# Proton-competition isotherm: the cost of ignoring surface charge

**Result examined.** Metal ions compete with protons for silanol sites on oxidised silicon:

$$\mathrm{SiOH}+\mathrm M^{z+}\rightleftharpoons \mathrm{SiOM}^{(z-1)+}+\mathrm H^+ \quad (K),\qquad \mathrm{SiOH}\rightleftharpoons \mathrm{SiO^-}+\mathrm H^+ \quad (K_a)$$

$$\theta_0=\frac{K[\mathrm M]}{[\mathrm H^+]+K_a+K[\mathrm M]}$$

Conventions: $\theta$ is the fraction of all sites holding metal; $[\mathrm M]$ is the free-ion concentration in the bulk; the bulk solution is ideal; $K$ is dimensionless; $z\ge 1$.

## Where the assumption enters

Mass action with bulk concentrations supposes that moving an ion to the surface costs no electrical work. But two of the three site states are charged when $z>1$.

Let $\psi$ be the potential at the sites relative to the bulk, and $y=e\psi/k_BT$.

- Metal exchange brings net charge $+(z-1)e$ to the surface: $K\to K e^{-(z-1)y}$.
- Deprotonation removes $+e$ from it: $K_a\to K_a e^{y}$.

With both factors restored,

$$\theta=\frac{K[\mathrm M]e^{-(z-1)y}}{D},\qquad \alpha=\frac{K_ae^{y}}{D},\qquad D=[\mathrm H^+]+K_ae^{y}+K[\mathrm M]e^{-(z-1)y}$$

where $\alpha$ is the fraction of $\mathrm{SiO^-}$. Setting $y=0$ returns $\theta_0$. That is the assumption.

## Closing the problem

The mean charge per site, in units of $e$, is $q=(z-1)\theta-\alpha$. Differentiation gives

$$\frac{d\ln\theta}{dy}=q-(z-1),\qquad \frac{dq}{dy}=-v,\qquad v=(z-1)^2\theta+\alpha-q^2$$

Here $v$ is the variance of the site charge, so $v\ge 0$.

Premises for the potential: smeared charge on a plane, site density $N$; no field inside the oxide; a diffuse layer starting at the site plane; a 1:1 electrolyte with $n$ ions of each sign per volume; metal ions and $\mathrm{OH^-}$ left out of the diffuse charge. With distance $x$ from the surface, the Poisson–Boltzmann equation is

$$\frac{d^2y}{dx^2}=\kappa^2\sinh y,\qquad \kappa^2=\frac{2ne^2}{\varepsilon_r\varepsilon_0k_BT}$$

Its first integral, with $y\to0$ in the bulk, gives $-dy/dx=2\kappa\sinh(y/2)$ at the surface. Gauss's law then yields

$$2\sinh\frac y2=\Lambda\,q(y),\qquad \Lambda=\frac{e^2N}{\varepsilon_r\varepsilon_0\kappa k_BT}$$

The left side rises with $y$ and the right side does not, so there is one root. It has the sign of $q_0=q(0)$.

## First correction

Keep terms linear in $y$: $y_1=\Lambda(q_0-v_0y_1)$, with $v_0=v(0)$. Hence

$$y_1=\frac{\Lambda q_0}{1+\Lambda v_0},\qquad \boxed{\frac{\theta-\theta_0}{\theta_0}\approx-(z-1-q_0)\,\frac{\Lambda q_0}{1+\Lambda v_0}}$$

- **Sign:** $q_0<0$ when $(z-1)K[\mathrm M]<K_a$. The surface is then negative and coverage exceeds $\theta_0$.
- **Zero:** the correction vanishes at $(z-1)K[\mathrm M]=K_a$, whatever the pH.
- **Feedback:** the term $\Lambda v_0$ is the charge regulation of the sites. It limits $|y_1|$ to less than $|q_0|/v_0$ when $q_0\neq0$.

## Size for Cu²⁺ on chemical oxide at pH 5

Model inputs:

- Conditions: $T=$ 298 K; free $[\mathrm{Cu^{2+}}]=$ 10⁻⁵ mol/m³; $[\mathrm H^+]=10^{-\mathrm{pH}}$ mol/L $=$ 0.0100 mol/m³.
- Assumed: $K=$ 0.01; $K_a=$ 3 × 10⁻⁵ mol/m³; $N=$ 5 nm⁻²; $\varepsilon_r=$ 80.

The uncorrected isotherm gives $\theta_0=$ 9.97 × 10⁻⁶, or 4.98 × 10⁹ Cu/cm². The site charge is $q_0=$ −0.00298, so the correction raises coverage.

Two baths, same pH: A contains a fully dissociated monovalent acid alone; B has 10 mol/m³ of a 1:1 salt added. "Full" means the root of the $\sinh$ equation inserted in $\theta(y)$.

| Quantity | Bath A | Bath B |
|---|---:|---:|
| $\kappa^{-1}$ (nm) | 97.1 | 3.07 |
| $\Lambda$ | 4280 | 135 |
| $y_1$ | −0.924 | −0.287 |
| $y$, full | −1.75 | −0.298 |
| Increase in $\theta$, first correction (%) | 92.7 | 28.8 |
| Increase in $\theta$, full (%) | 477 | 34.8 |

**Bath B.** The first correction recovers more than three quarters of the full increase. Linearising is a usable estimate here.

**Bath A.** It recovers less than half. Both linearisations fall short. In the potential, $|y_1|$ stays below $|q_0|/v_0=$ 0.996, while the full $|y|$ is larger. In the coverage, the linear form $-(z-1-q_0)\,y$ gives an increase of 176 % even with the full $y$, still less than half of the full increase. Use the $\sinh$ equation; it gives 2.88 × 10¹⁰ Cu/cm² instead of 4.98 × 10⁹ Cu/cm².

**Consequence.** At fixed pH and fixed constants, removing salt lowers $n$ and raises $\Lambda\propto n^{-1/2}$. As long as $K[\mathrm{Cu^{2+}}]<K_a$, as here, $y$ is negative and a larger $\Lambda$ makes it more so. In this model the more dilute bath then deposits more copper at the same free $[\mathrm{Cu^{2+}}]$, an effect absent from $\theta_0$.

The full coverage climbs well above the first correction as salt is removed, while the uncorrected isotherm stays flat. The curves show the copper coverage $N\theta$ against the concentration of added 1:1 salt, at pH 5, free $[\mathrm{Cu^{2+}}]=$ 10⁻⁵ mol/m³ and the other model inputs above.

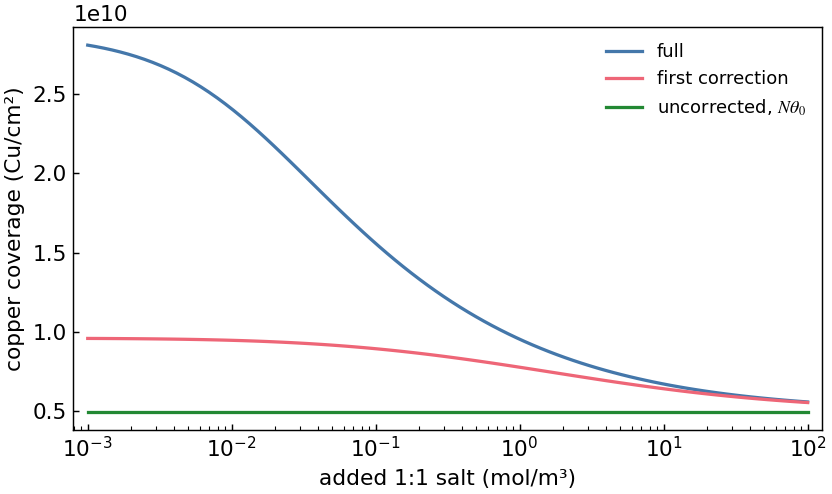

